PROBLEM

A phase-change patch lies on top of a lossless silicon slab waveguide and acts as a π phase shifter at the vacuum wavelength λ = 1550 nm. The patch is a model of Ge₂Sb₂Se₄Te₁, and all its optical constants below are assumed.

State A: refractive index n = 3.3, no absorption.
State C: refractive index n + Δn with Δn = 1.8, extinction coefficient k = 0.35.
State B, partly switched: Δn = 0.05, k = 0.01.

Two designs differ in modal confinement. Γ is the fraction of ∫E² dx that lies in the patch, and N is the effective index, both in state A. Their values are assumed too.

Design 1: Γ = 0.01, N = 2.80.
Design 2: Γ = 0.02, N = 2.82.

Conventions and premises: fields vary as exp[i(βz − ωt)], so an absorbing medium has the complex index n + ik with k > 0. The slab is uniform along y, x is normal to the layers, and the mode is TE, with its electric field E(x) along y. The patch is thin, and results are kept to leading order in its thickness. Reflection and mode mismatch at the patch ends are left out.

(a) Derive the change of the propagation constant β when the patch switches from A to another state.
(b) Derive the length L that gives a phase difference π between the two states, and the loss over L in the absorbing state. Show that the loss does not depend on Γ or N.
(c) Evaluate L and the loss in state C for both designs.
(d) Find the limit of the loss formula for small Δn and k. Compare it with the full formula for states B and C.

SOLUTION

(a) Change of the propagation constant

Let k₀ = 2π/λ. The TE field obeys

E″ + [k₀² ε(x) − β²] E = 0,

with E and E′ continuous at every interface. Write this equation for state A (field E₁, constant β₁) and for the switched state (E₂, β₂). Multiply the first by E₂ and the second by E₁, subtract, and integrate over x. The derivative terms give the boundary term E₂E₁′ − E₁E₂′, which vanishes because guided fields decay at large |x|. The permittivity differs in the patch alone, by the uniform amount Δε, so

(β₂² − β₁²) ∫E₁E₂ dx = k₀² Δε ∫patch E₁E₂ dx.

As the patch thickness goes to zero at fixed Δε, E₂ tends to E₁ when both are normalised alike. To leading order E₂ is therefore replaced by E₁, and β₂² − β₁² by 2β₁Δβ. With β₁ = k₀N,

Δβ = k₀ Γ Δε / (2N).

State A is lossless, so Γ and N are real, and Δβ has the same complex phase as Δε.

The permittivity change is

Δε = (n + Δn + ik)² − n²,
Re Δε = 2nΔn + Δn² − k²,
Im Δε = 2(n + Δn)k.

(b) Length and loss

The phase condition is Re(Δβ) L = π. Inserting Δβ and k₀ = 2π/λ gives, for Re Δε > 0,

L = λN / (Γ Re Δε).

The power varies as |exp(iβz)|², hence as exp(−αz) with

α = 2 Im Δβ = k₀ Γ Im Δε / N.

Let a = αL be the power exponent, so that the transmitted power fraction is exp(−a). Multiplying α by L cancels Γ, N and λ:

a = 2π Im Δε / Re Δε = 4π(n + Δn)k / (2nΔn + Δn² − k²).

In decibels the loss is (10/ln 10) a. A stronger overlap raises the absorption per length and shortens L by the same factor.

(c) Numbers for state C

Re Δε = 2 × 3.3 × 1.8 + 1.8² − 0.35² = 15.0
Im Δε = 2 × (3.3 + 1.8) × 0.35 = 3.57

Design 1:
L = (1550 nm × 2.80) / (0.01 × 15.0) = 28.9 µm
α = (2π / 1550 nm) × 0.01 × 3.57 / 2.80 = 0.0517 µm⁻¹
a = αL = 1.50

Design 2:
L = (1550 nm × 2.82) / (0.02 × 15.0) = 14.6 µm
α = (2π / 1550 nm) × 0.02 × 3.57 / 2.82 = 0.103 µm⁻¹
a = αL = 1.50

The lengths differ, while the power exponents agree. For both designs

loss = (10/ln 10) × 1.50 = 6.50 dB,

and the transmitted power fraction is exp(−a) = 0.224.

(d) Small index contrast

Dividing numerator and denominator of the formula in (b) by 2nΔn gives

a = (2πk/Δn) × f,
f = (1 + Δn/n) / [1 + Δn/(2n) − k²/(2nΔn)].

Let Δn and k go to zero together at a fixed ratio k/Δn. Then f tends to 1, and

a → 2πk/Δn,
loss → (20π/ln 10) k/Δn = 27.3 k/Δn dB.

For Δn > 0 and Re Δε > 0, the numerator of f exceeds its positive denominator by Δn/(2n) + k²/(2nΔn). Hence f > 1, and the limiting formula gives less than the full loss.

State B:
limiting formula: 27.3 × 0.01 / 0.05 = 5.46 dB
full formula: f = 1.008, loss = 5.50 dB

State C:
limiting formula: 27.3 × 0.35 / 1.8 = 5.31 dB
full formula: f = 1.224, loss = 6.50 dB

For state B the two results differ by less than one percent. For state C the limiting formula lies 18.3 percent below the full one, so the full formula is needed there. In both formulas the confinement has cancelled.

The index change Δn is varied in the plot of the loss over L, with n = 3.3 and the ratio k/Δn = 0.194 of state C held fixed. The limiting formula stays at 5.31 dB, while the full formula starts from this value at small Δn and rises steadily above it, reaching 6.50 dB at state C.

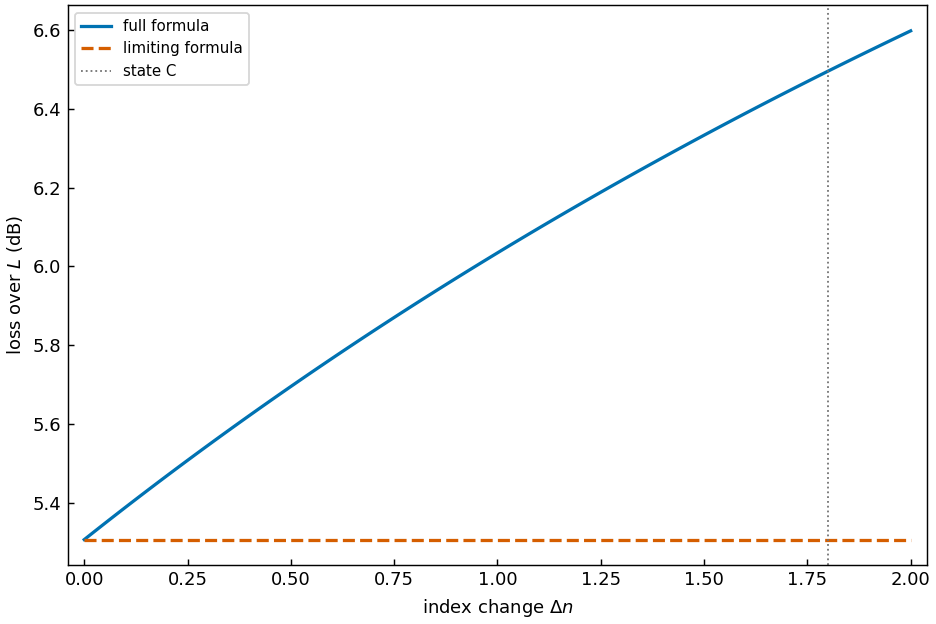

ANSWERS

(a) Δβ = k₀ΓΔε/(2N).
(b) L = λN/(Γ Re Δε); power exponent a = 2π Im Δε / Re Δε, independent of Γ and N.
(c) L = 28.9 µm for design 1 and 14.6 µm for design 2; the loss is 6.50 dB for both.
(d) For small Δn and k at fixed ratio, a = 2πk/Δn, or 27.3 k/Δn in dB. The full formula gives 5.50 dB for state B and 6.50 dB for state C.